\section*{How the release stress of a pinned void responds to changes}

\subsection*{The question}

A copper line meets a tantalum liner along a flat interface. On a circular patch of radius $a$ the copper does not adhere, and a void sits there with its rim pinned at the edge of the patch. Just outside the patch the copper adheres weakly, so that the contact angle at the flaw edge is small. The tension in the copper rises slowly from zero. At a critical value $\sigma_c$ the void breaks free and grows without limit.

The reference case is a model with an assumed copper surface energy $\gamma=$ 1.5 J/m$^2$, an assumed patch radius $a=$ 10 nm and an assumed contact angle $\theta=$ 30$^\circ$. Predict the sign and the size of the change in $\sigma_c$ when one condition is altered:

\begin{enumerate}
\item[(A)] The patch radius doubles.
\item[(B)] All surface and interface energies fall by 5\%.
\item[(C)] The free surface energy of copper falls by 5\%, while the energies of the liner surface and of the adhering interface stay fixed.
\item[(D)] The energy of the adhering interface falls by 0.1 J/m$^2$, while both free surface energies stay fixed.
\item[(E)] The energy of the adhering interface falls so far that the contact angle becomes 120$^\circ$, again with both free surface energies fixed.
\end{enumerate}

Then decide in which cases the void is released when the line cools by 30 K from its stress-free temperature.

\subsection*{Conventions and premises}

Tension is positive. The contact angle is measured through the void, from the liner to the void surface. The symbol $\varphi$ denotes the actual angle at the rim, and $\theta$ the angle at which the rim is in balance on the adhering interface. Three energies per area enter: $\gamma$ for the free copper surface, $\gamma_L$ for the free liner surface, and $\gamma_i$ for the adhering interface outside the patch. Their balance along the liner is Young's equation,
\begin{equation}
\gamma\cos\theta=\gamma_i-\gamma_L\equiv\Delta .
\label{eq:young}
\end{equation}
A lower $\gamma_i$ means stronger adhesion, a smaller $\Delta$ and a larger $\theta$.

The premises are these. The void is empty and has the shape of a spherical cap, and $\gamma$ does not depend on orientation. The copper carries a uniform hydrostatic tension $\sigma$, which stays constant while the void grows. Atoms that leave the void are taken up elsewhere in the copper, and this releases the energy $\sigma$ per volume of void. The disturbance of the elastic field by the void is left out, and so are thermal jumps over energy barriers. The closed patch consists of two free surfaces in contact, with energy $\gamma+\gamma_L$ per area.

\subsection*{Deriving the critical stress}

A cap of height $h$ and rim radius $r$ has the curved area $\pi(r^2+h^2)$ and the volume $\pi h(3r^2+h^2)/6$. For $r\ge a$ its energy, relative to the closed patch, is
\begin{equation}
G=\pi\gamma\,(r^2+h^2-a^2)-\pi\Delta\,(r^2-a^2)-\frac{\pi\sigma h}{6}(3r^2+h^2).
\label{eq:G}
\end{equation}
The first term contains the new copper surface, less the copper surface that the closed patch already had. The second term accounts for the adhering interface that is replaced by bare liner.

\paragraph{Growth with a fixed rim.} The derivative with respect to height is
\begin{equation}
\frac{\partial G}{\partial h}=2\pi\gamma h-\frac{\pi\sigma}{2}(r^2+h^2).
\label{eq:dh}
\end{equation}
The geometry of the cap gives $h=r\tan(\varphi/2)$. Setting the derivative to zero at $r=a$ therefore yields
\begin{equation}
\sigma=\frac{4\gamma h}{a^2+h^2}=\frac{2\gamma\sin\varphi}{a}.
\label{eq:eq}
\end{equation}
At this stress the second derivative is $\partial^2G/\partial h^2=2\pi\gamma\cos\varphi$. The pinned cap is thus stable against a change in height as long as $\varphi<\pi/2$. As the tension rises from zero, the cap starts flat and becomes steeper.

\paragraph{Motion of the rim.} For a cap that satisfies the height balance, the derivative with respect to rim radius, taken outside the patch, is
\begin{equation}
\frac{\partial G}{\partial r}=2\pi r\,(\gamma\cos\varphi-\Delta)=2\pi r\gamma\,(\cos\varphi-\cos\theta).
\label{eq:dr}
\end{equation}
It is positive for $\varphi<\theta$, so the adhering interface holds the rim back. Inside the patch no adhesion has to be broken. There the energy is $\pi\gamma h^2-\pi\sigma h(3r^2+h^2)/6$, which falls as $r$ grows, so the rim moves out to the edge. The edge pins the rim from both sides until $\varphi$ reaches $\theta$.

\paragraph{Which limit comes first.} If $\theta<\pi/2$, the rim starts to move at $\varphi=\theta$, while the cap is still stable in height. If $\theta\ge\pi/2$, the cap first becomes a hemisphere, where the stress in \eqref{eq:eq} has its maximum $2\gamma/a$. Above that value \eqref{eq:dh} is negative for every height, because $a^2+h^2\ge 2ah$. The void then swells until its angle reaches $\theta$.

\paragraph{Growth after release.} Consider caps that keep the angle $\theta$ while $r$ increases, and write $t=\tan(\theta/2)$. Their energy changes as
\begin{equation}
\frac{dG}{dr}=\pi r\,t\,(3+t^2)\left(\gamma\sin\theta-\frac{\sigma r}{2}\right).
\label{eq:free}
\end{equation}
This is negative for every $r\ge a$ once $\sigma>2\gamma\sin\theta/a$. The released void therefore has a path of falling energy without end. The critical stress is
\begin{equation}
\sigma_c=
\begin{cases}
\dfrac{2\gamma\sin\theta}{a}, & 0<\theta<\pi/2,\\
\dfrac{2\gamma}{a}, & \pi/2\le\theta<\pi .
\end{cases}
\label{eq:main}
\end{equation}
In the reference case it is 150 MPa.

\subsection*{Prediction by reasoning}

The trap in \eqref{eq:main} is that $\gamma$ and $\theta$ are not independent when a single energy changes. Equation \eqref{eq:young} links them. The first thing to settle in each case is therefore what happens to the angle.

\paragraph{(A) Larger patch.} The energies are untouched, so $\theta$ stays the same. A wider cap with the same rim angle has a larger radius of curvature, and a smaller tension balances it. The critical stress falls to one half.

\paragraph{(B) All energies lower.} The ratio $\Delta/\gamma$ does not change, and neither does $\theta$. The capillary forces that resist the tension all shrink by the same factor. The critical stress falls in the same proportion as the energies.

\paragraph{(C) Lower copper surface energy alone.} Two effects act in the same direction. The curved surface resists the tension less, as in (B). In addition, $\cos\theta=\Delta/\gamma$ rises, so $\theta$ falls and the rim lets go at a flatter cap. The critical stress must fall by more than in (B). At a small angle the second effect is strong: the sine is then small, and a modest change in the cosine alters it by a large fraction.

\paragraph{(D) Stronger adhesion at the edge.} The curved surface keeps its energy, but $\Delta$ falls and $\theta$ rises. The cap has to become steeper before the rim moves, and the critical stress rises.

\paragraph{(E) Much stronger adhesion.} The critical stress rises with the angle until $\theta=\pi/2$ and then stays constant. Beyond this point the void becomes unstable as a hemisphere while its rim is still pinned, so the strength of the edge no longer matters. The gain over the reference case is the factor $1/\sin\theta$, taken at the reference angle.

\subsection*{Prediction by calculation}

For acute angles, \eqref{eq:young} removes the angle from \eqref{eq:main}:
\begin{equation}
\sigma_c=\frac{2}{a}\sqrt{\gamma^2-\Delta^2},\qquad 0<\Delta<\gamma .
\label{eq:root}
\end{equation}
Now $a$, $\gamma$ and $\Delta$ can be varied one at a time. For small changes,
\begin{equation}
\frac{d\sigma_c}{\sigma_c}=-\frac{da}{a}+\frac{1}{\sin^2\theta}\,\frac{d\gamma}{\gamma}-\cot^2\theta\,\frac{d\Delta}{\Delta}.
\label{eq:sens}
\end{equation}
The last two coefficients add up to 1. This confirms (B), where $\gamma$ and $\Delta$ change by the same fraction. At the reference angle the coefficient of $d\gamma/\gamma$ is 4, and that of $d\Delta/\Delta$ has the magnitude 3.

\paragraph{Case (C).} The first-order estimate is a fall of 20\%. The full expression \eqref{eq:root} gives
\begin{equation}
\sigma_c=\frac{2}{a}\sqrt{\gamma'^2-\Delta^2}=\text{117 MPa},\qquad \gamma'=\text{1.43 J/m}^2,
\end{equation}
which is a fall of 21.9\%. The angle drops to 24.3$^\circ$.

\paragraph{Case (D).} With fixed $\gamma_L$, the change in $\Delta$ equals the change in $\gamma_i$. The first-order estimate is a rise of 23.1\%, and the full expression gives 20.2\%. The angle rises to 36.9$^\circ$.

The two deviations from first order have one cause. The square root in \eqref{eq:root} is concave in $\gamma$ and also in $\Delta$, so it lies below its tangent in either variable. A fall is therefore larger than the tangent predicts, and a rise is smaller.

\subsection*{From critical stress to cooling}

To turn the stresses into temperatures, take a model line in which rigid walls enclose the copper on all sides and contract freely with the expansion coefficient of tantalum. The copper adheres to the walls, apart from the small patch. On cooling by $T_d$ from the stress-free temperature, copper would contract more than the walls allow. It is left with the same tensile strain $(\alpha_{\mathrm{Cu}}-\alpha_{\mathrm{Ta}})T_d$ in every direction. In a cubic crystal such a strain gives the hydrostatic tension
\begin{equation}
\sigma=(C_{11}+2C_{12})(\alpha_{\mathrm{Cu}}-\alpha_{\mathrm{Ta}})\,T_d .
\label{eq:thermal}
\end{equation}
The compiled values are $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa for copper at room temperature (Blaschke), and $\alpha_{\mathrm{Cu}}=$ 16.5 ppm/K and $\alpha_{\mathrm{Ta}}=$ 6.3 ppm/K at 293 K (Kaye and Laby Online). They are held constant during cooling, as are the surface and interface energies. The tension rises by 4.19 MPa per kelvin and reaches 126 MPa after cooling by 30 K.

The table compares this tension with the critical stress of each case. Its fifth column gives the cooling at which \eqref{eq:thermal} reaches $\sigma_c$.

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & $\theta$ (deg) & $\sigma_c$ (MPa) & Change (\%) & Critical $T_d$ (K) & Void \\
\hline
Reference & 30 & 150 & 0 & 35.8 & held \\
(A) & 30 & 75 & $-$50 & 17.9 & released \\
(B) & 30 & 142 & $-$5 & 34.0 & held \\
(C) & 24.3 & 117 & $-$21.9 & 28.0 & released \\
(D) & 36.9 & 180 & $+$20.2 & 43.0 & held \\
(E) & 120 & 300 & $+$100 & 71.6 & held \\
\hline
\end{tabular}
\end{center}

Cases (B) and (C) have the same reduced copper surface energy, yet the void is held in one and released in the other. The difference lies in the contact angle. To predict the response, one must know which of the three energies has changed.

\subsection*{Two further changes}

\paragraph{How far may the copper surface energy fall?} Continue case (C) with $\Delta$ fixed. By \eqref{eq:root} the critical stress goes to zero as $\gamma$ approaches $\Delta$. Measured from the reference value, this is a fractional reduction of
\begin{equation}
1-\frac{\Delta}{\gamma}=1-\cos\theta ,
\end{equation}
or 13.4\% in the reference case. If $\gamma$ drops to $\Delta$ or below, \eqref{eq:dr} is negative for every $\varphi>0$ in the height balance, and the edge cannot pin the rim under any tension. The smaller the initial angle, the smaller the reduction that removes the pinning.

The critical stress falls along a straight line when all energies are lowered together, but ever more steeply to zero when the copper surface energy alone is lowered. Both curves are plotted against the fractional reduction of $\gamma$ from 1.5 J/m$^2$, for $a=$ 10 nm and an initial contact angle of 30$^\circ$; the horizontal line marks the tension after cooling by 30 K. With $\Delta$ fixed, the critical stress drops below this tension at a reduction of 3.8\%, whereas the straight line stays above it over the whole range shown.

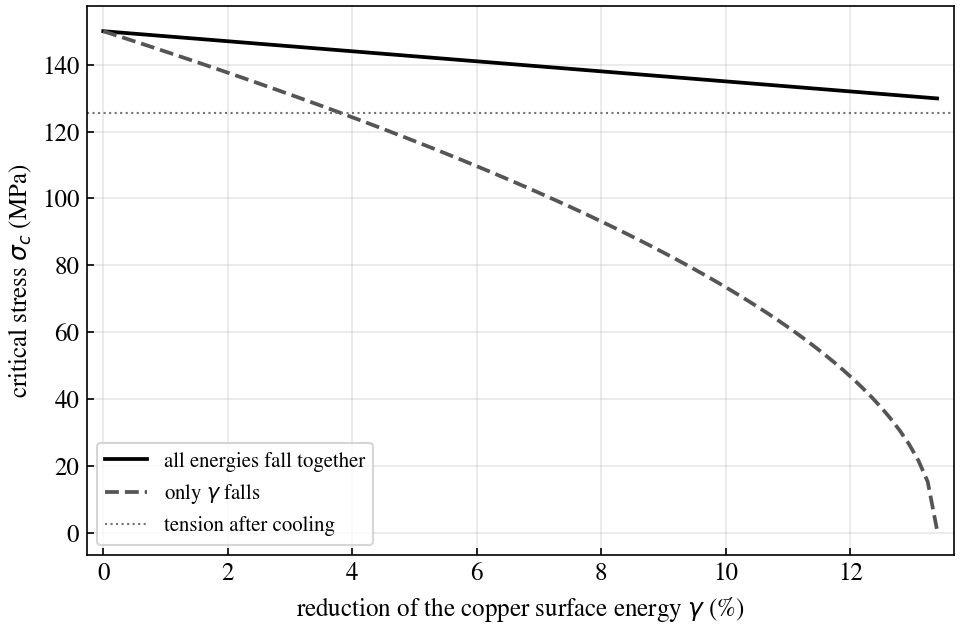

\paragraph{Can one change offset another?} In case (C) a smaller patch restores the reference stress. Because $\sigma_c$ is proportional to $1/a$, the radius has to shrink by the same factor as the stress did, from 10 nm to 7.81 nm.

A larger patch can be offset by stronger adhesion at its edge, but only up to a point. With $\gamma$ fixed, adhesion raises the critical stress at most from $2\gamma\sin\theta/a$ to $2\gamma/a$. It can therefore make up for growth of the patch by a factor of at most $1/\sin\theta$, which is 2 at the reference angle. Case (A) uses up this whole allowance: the doubled patch regains the reference stress when the contact angle reaches $\pi/2$. For a patch that is larger still, no further gain in adhesion at the edge restores the reference stress.